# How many ionised donors can one acceptor hold?

**Lecturer:** Take silicon with phosphorus donors of density $N_D$ and boron acceptors of density $N_A$, with $K=N_A/N_D\to 0$. The model has these premises:

- The crystal is in its ground state, and every acceptor has taken an electron and carries $-e$.
- An ionised donor is a point charge $+e$, and a neutral donor has no field.
- The host is a uniform dielectric of constant $\kappa$.
- Each acceptor and its ionised donors are treated separately, so the fields of other acceptors and their donors are left out.

An acceptor with $k$ ionised donors is a $k$-complex. The claim is that $k=0$, 1 and 2 occur and that no larger $k$ does.

**Student:** Before I accept a limit on $k$, I need the rule that decides whether a donor is ionised.

**Lecturer:** Measure electron energies upwards from the level of an isolated donor, and call the Fermi level on this scale $\mu$. In SI units let

$$v=\frac{e^2}{4\pi\varepsilon_0\kappa}.$$

Donor $i$ lies at distance $r_i$ from the acceptor, and donors $i$ and $j$ are $r_{ij}$ apart. Moving one electron from each donor of a set $I$ to the Fermi level costs

$$E(I)=\sum_{i\in I}\left(\mu-\frac{v}{r_i}\right)+\sum_{i<j}\frac{v}{r_{ij}} .$$

Giving donor $i$ its electron back removes $\mu-\varepsilon_i$ from this energy, where

$$\varepsilon_i=v\left(\frac1{r_i}-\sum_{j\ne i}\frac1{r_{ij}}\right)$$

is the electron level of donor $i$. In the ground state that step cannot lower the energy, so every ionised donor must satisfy $\varepsilon_i\ge\mu$.

**Student:** That limits nothing if $\mu$ may be negative. With $\mu$ low enough, any number of donors passes.

**Lecturer:** Weak compensation forbids it. A donor far from every acceptor has level zero in this model, and for $K\to0$ such donors outnumber the acceptors. If $\mu$ were negative, all of them would be ionised, and the positive charge would exceed the negative charge. Neutrality therefore requires $\mu\ge0$, and each ionised donor in a complex must have $\varepsilon_i\ge0$.

## The symmetric case and its gap

**Student:** Then the proof is short. Put two donors on opposite sides of the acceptor, both at distance $r$. Their separation is $2r$, and each level is

$$\frac vr-\frac v{2r}=\frac v{2r}>0 .$$

Put three at the corners of an equilateral triangle centred on the acceptor. The separations are $\sqrt3\,r$, and each level is

$$\frac vr\left(1-\frac2{\sqrt3}\right)<0 .$$

Two fit and three do not.

**Lecturer:** For equal distances you still have to show that no other arrangement beats the triangle. Let $\mathbf x_i$ be the donor positions with the acceptor at the origin. Then

$$\sum_{i<j}r_{ij}^2=9r^2-\left|\sum_i\mathbf x_i\right|^2\le 9r^2 .$$

The function $u^{-1/2}$ is convex and decreasing, so Jensen's inequality gives

$$\frac13\sum_{i<j}\frac1{r_{ij}}\ge\frac1{\sqrt3\,r} .$$

The mean of the three levels is $v/r-(2v/3)\sum_{i<j}1/r_{ij}$. It is at most your triangle value, and the lowest level cannot exceed the mean.

**Student:** So the mean is negative and the matter is settled.

**Lecturer:** For equal distances, yes. Now put two donors on opposite sides at 40 nm, and a third at 10 nm on the perpendicular through the acceptor. With the compiled static dielectric constant $\kappa=$ 11.7 (300 K, Ioffe Institute), which the model takes as its constant, the inner donor has level 6.34 meV and each outer donor has −1.45 meV. The sum of the three is 3.44 meV.

**Student:** The sum is positive, so averaging says nothing here. Yet the outer donors still have negative levels.

**Lecturer:** That is what a proof must capture: for any distances and angles, at least one of three donors has a negative level.

Can moving the third donor along the perpendicular bring all three levels to zero or above? The plot shows the levels against its distance from the acceptor, with the opposite pair held at 40 nm and $\kappa=$ 11.7. The third donor's level is negative beyond 23.1 nm, while the pair's levels stay negative up to 69.3 nm, so the ranges overlap and no position lifts all three.

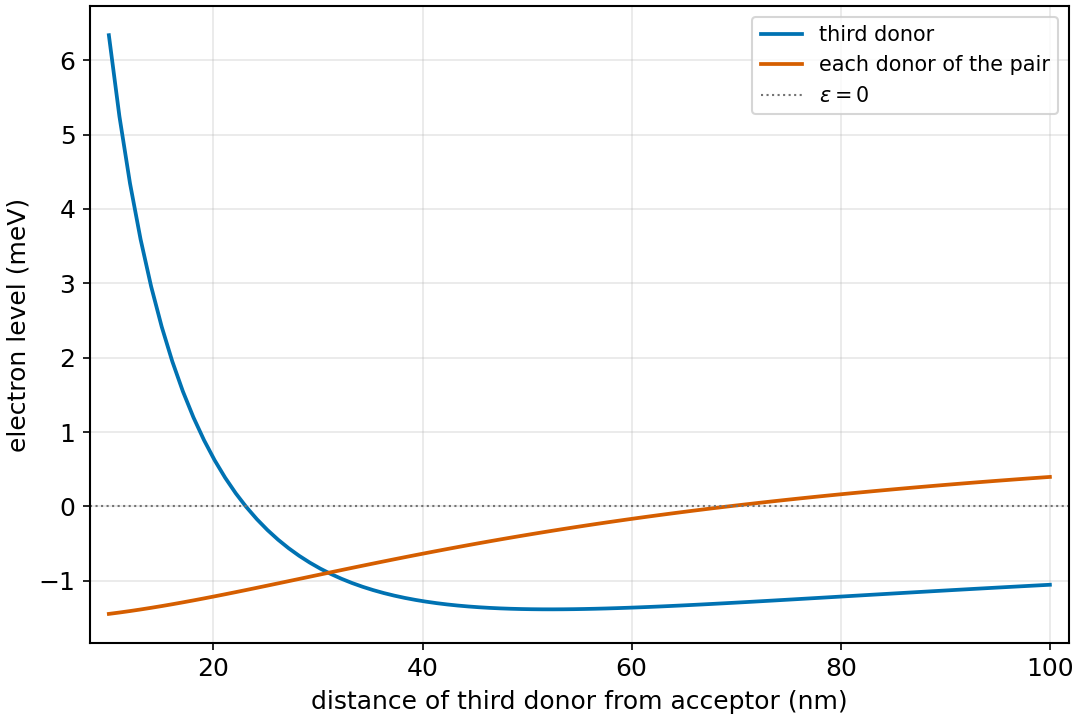

## First derivation: the farthest donor

**Lecturer:** Suppose $n\ge3$ donors are ionised. Select the one farthest from the acceptor, or any one of them if several tie, and call its distance $R$. Another donor $j$ lies at $r_j\le R$. Let $\theta_j$ be the angle between the two directions seen from the acceptor, and $d_j$ the separation of the two donors. The law of cosines gives

$$d_j^2=R^2+r_j^2-2Rr_j\cos\theta_j ,$$

and rearranging,

$$4R^2-d_j^2=(R-r_j)(3R+r_j)+2Rr_j(1+\cos\theta_j)\ge0 .$$

Hence $d_j\le2R$, and each of the other donors lowers the level of the farthest one by at least $v/(2R)$.

**Student:** So with $n-1$ others,

$$\varepsilon_{\text{far}}\le\frac vR-(n-1)\frac v{2R}=\frac{(3-n)\,v}{2R} .$$

For $n=3$ that is zero, and zero is allowed when $\mu=0$. You have not excluded three.

**Lecturer:** Look at when equality holds. Both terms on the right of the rearranged identity must vanish, so $r_j=R$ and $\cos\theta_j=-1$. Each of the other two donors would then sit at the point opposite the farthest one. Two donors cannot share a site, so at least one separation is smaller than $2R$ and

$$\varepsilon_{\text{far}}<0\le\mu\qquad(n=3).$$

For $n\ge4$ the bound itself is negative. In every case the farthest donor violates $\varepsilon_i\ge\mu$, so no complex has three or more ionised donors.

**Student:** Does the same argument wrongly exclude two?

**Lecturer:** For $n=2$ the bound is $v/(2R)$, which is positive. Your pair on opposite sides reaches it.

## Second derivation: weighted squares

**Student:** That argument depends on selecting one donor. I want one that treats all three alike.

**Lecturer:** Then assume the opposite of the claim, that three donors all have $\varepsilon_i\ge0$, and derive a contradiction. Write the inverse separations as

$$p=\frac1{r_{23}},\qquad q=\frac1{r_{13}},\qquad s=\frac1{r_{12}} .$$

The three conditions become

$$r_1\le\frac1{q+s},\qquad r_2\le\frac1{p+s},\qquad r_3\le\frac1{p+q} .$$

**Student:** These say that each donor must be close to the acceptor, on a scale set by its distances to the other two.

**Lecturer:** And three points cannot all be that close to one point while they stay that far apart. To show it, give the donors positive weights $m_i$ with sum $M$. Expanding the squares gives

$$M\sum_i m_ir_i^2-\left|\sum_i m_i\mathbf x_i\right|^2=\sum_{i<j}m_im_jr_{ij}^2 ,$$

and since the subtracted square is not negative,

$$\sum_{i<j}m_im_jr_{ij}^2\le M\sum_i m_ir_i^2 .$$

Choose $m_1=q+s$, $m_2=p+s$ and $m_3=p+q$, so $M=2(p+q+s)$.

**Student:** Why those weights? They look arranged.

**Lecturer:** Any positive weights are permitted, and these turn the bounds on $r_i$ into $m_ir_i^2\le1/m_i$. Start with the left side. Its first term is

$$m_2m_3r_{23}^2=\frac{(p+s)(p+q)}{p^2}=1+\frac{q+s}p+\frac{qs}{p^2} ,$$

and the other two follow by exchanging letters. The left side is therefore $3+P+Q$ with

$$P=\frac{q+s}p+\frac{p+s}q+\frac{p+q}s,\qquad Q=\frac{qs}{p^2}+\frac{ps}{q^2}+\frac{pq}{s^2} .$$

The three terms of $Q$ are positive and their product is 1. The inequality between arithmetic and geometric means gives $Q\ge3$, so the left side is at least $6+P$.

**Student:** And the right side is at most

$$2(p+q+s)\left(\frac1{q+s}+\frac1{p+s}+\frac1{p+q}\right)=6+2\left(\frac p{q+s}+\frac q{p+s}+\frac s{p+q}\right) .$$

I do not see how to compare the last bracket with $P$.

**Lecturer:** Use

$$\frac14\left(\frac pq+\frac ps\right)-\frac p{q+s}=\frac{p\,(q-s)^2}{4qs(q+s)}\ge0$$

and its two counterparts. Added together, the six ratios $p/q$, $p/s$ and so on make up $P$, so the last bracket is at most $P/4$. The right side is then at most $6+P/2$. The chain now reads

$$6+P\le6+\frac P2 ,$$

which requires $P\le0$. But $P$ is a sum of positive terms. The assumption was false, and at least one of the three levels is negative.

**Student:** You have treated three donors. What about five?

**Lecturer:** Pick any three of the five and neutralise the other two. That removes repulsive terms, so the levels of the three can only rise. If all five levels had been at least zero, the three would still be at least zero, and that has just been excluded. The same reduction works for every $n>3$.

**Student:** Let me test it on the equilateral triangle. With $p=q=s$ I find $P=6$ and $Q=3$. The left side is 12, and the largest permitted right side is 9.

**Lecturer:** The ratio $12/9=4/3$ is the square of $2/\sqrt3$, the factor in your triangle level. The squared distances to the acceptor would have to be larger than the conditions allow by that factor.

## Do all three kinds occur?

**Student:** Both proofs say what cannot exist. Perhaps 2-complexes are missing as well.

**Lecturer:** First, $\mu$ cannot be zero. Suppose it were, in a large crystal with donors placed independently at random. An acceptor without an ionised donor could lower its energy by ionising any donor, since $v/r>0$. An acceptor with one ionised donor at $\mathbf x_1$ could ionise a second at $\mathbf x_2$ in the opposite half-space. There $\mathbf x_1\cdot\mathbf x_2<0$, so $r_{12}>r_2$ and the second donor's level is positive. Three are excluded, so every acceptor would hold two donors, and the crystal would be positively charged. Hence $\mu>0$, and the length

$$r_\mu=\frac v\mu$$

is finite.

**Student:** Then a donor beyond $r_\mu$ is never ionised, because its level is at most $v/r_i<\mu$.

**Lecturer:** Right, and the three cases follow:

- **0-complex.** No donor lies within $r_\mu$. Conversely, if one does, ionising it alone lowers the energy.
- **1-complex.** If exactly one donor lies within $r_\mu$, it is ionised and no other is.
- **2-complex.** Let two donors lie on opposite sides at $r<r_\mu/2$, with all others beyond $r_\mu$. Ionising the first changes the energy by $\mu-v/r<0$, and ionising the second changes it by $\mu-v/(2r)<0$.

These inequalities are strict, so small displacements of the two donors preserve them. Each case therefore has a positive probability.

**Student:** How probable is the first?

**Lecturer:** Let $x=4\pi N_Dr_\mu^3/3$ be the mean number of donors within $r_\mu$. With $N$ donors placed at random, the chance that all of them miss this sphere is $(1-x/N)^N$, which tends to $e^{-x}$ for large $N$. So if $N_k$ is the density of $k$-complexes, $N_0=N_Ae^{-x}$.

**Student:** And neutrality?

**Lecturer:** Counting acceptors gives $N_0+N_1+N_2=N_A$, and counting ionised donors gives $N_1+2N_2=N_A$. Subtracting, $N_2=N_0$: the complexes of charge $+e$ balance those of charge $-e$. This condition fixes $\mu$.

**Student:** Put numbers on it.

**Lecturer:** Take $N_D=$ 10¹⁵ cm⁻³ and, in place of solving the neutrality condition, an assumed Fermi level $\mu=$ 1.2 meV. Then $r_\mu$ is 103 nm, and a symmetric pair on opposite sides must lie within 51.3 nm. In this model the fraction of acceptors that are 0-complexes is 1.09 %. For donors at 40 nm from the acceptor the levels are:

| Ionised donors | Arrangement | Level of each donor (meV) |
|---|---|---|
| 1 | single | 3.08 |
| 2 | opposite sides | 1.54 |
| 3 | equilateral triangle | −0.476 |

The first two exceed the assumed $\mu$. The third is below zero, so it fails for every $\mu\ge0$.

## What each route assumes

**Student:** If both routes prove the same theorem, do they need the same premises?

**Lecturer:** They share the model: the ground state, point charges, one $\kappa$ for attraction and repulsion, separate complexes, and $\mu\ge0$ from weak compensation. Beyond that they differ.

- **The farthest donor** needs an ordering by distance and the bound $d_j\le2R$. It uses the condition $\varepsilon_i\ge0$ for one donor and identifies the one that fails.
- **The weighted squares** need no ordering and no bound on a single separation. They use the condition for all three donors together, with the identity for weighted squared distances. They show that some donor fails, without saying which.

**Student:** Where does the Coulomb form enter the first route? It seemed to be all geometry.

**Lecturer:** Replace $v/r$ by a decreasing function $u(r)$ for both attraction and repulsion. The bound for three donors becomes $u(R)-2u(2R)$, which vanishes for $u=v/r$. For a screened interaction $u=(v/r)e^{-r/\lambda}$ it becomes

$$\frac vR\,e^{-R/\lambda}\left(1-e^{-R/\lambda}\right)>0 ,$$

and this argument no longer excludes a third donor.

**Student:** And the second route?

**Lecturer:** It uses the Coulomb form when the level conditions become $r_1\le1/(q+s)$ and its counterparts. With the screened interaction those inequalities do not follow from $\varepsilon_i\ge0$ by the same step. Both derivations therefore establish the limit of two donors for the unscreened interaction, under the premises listed at the start.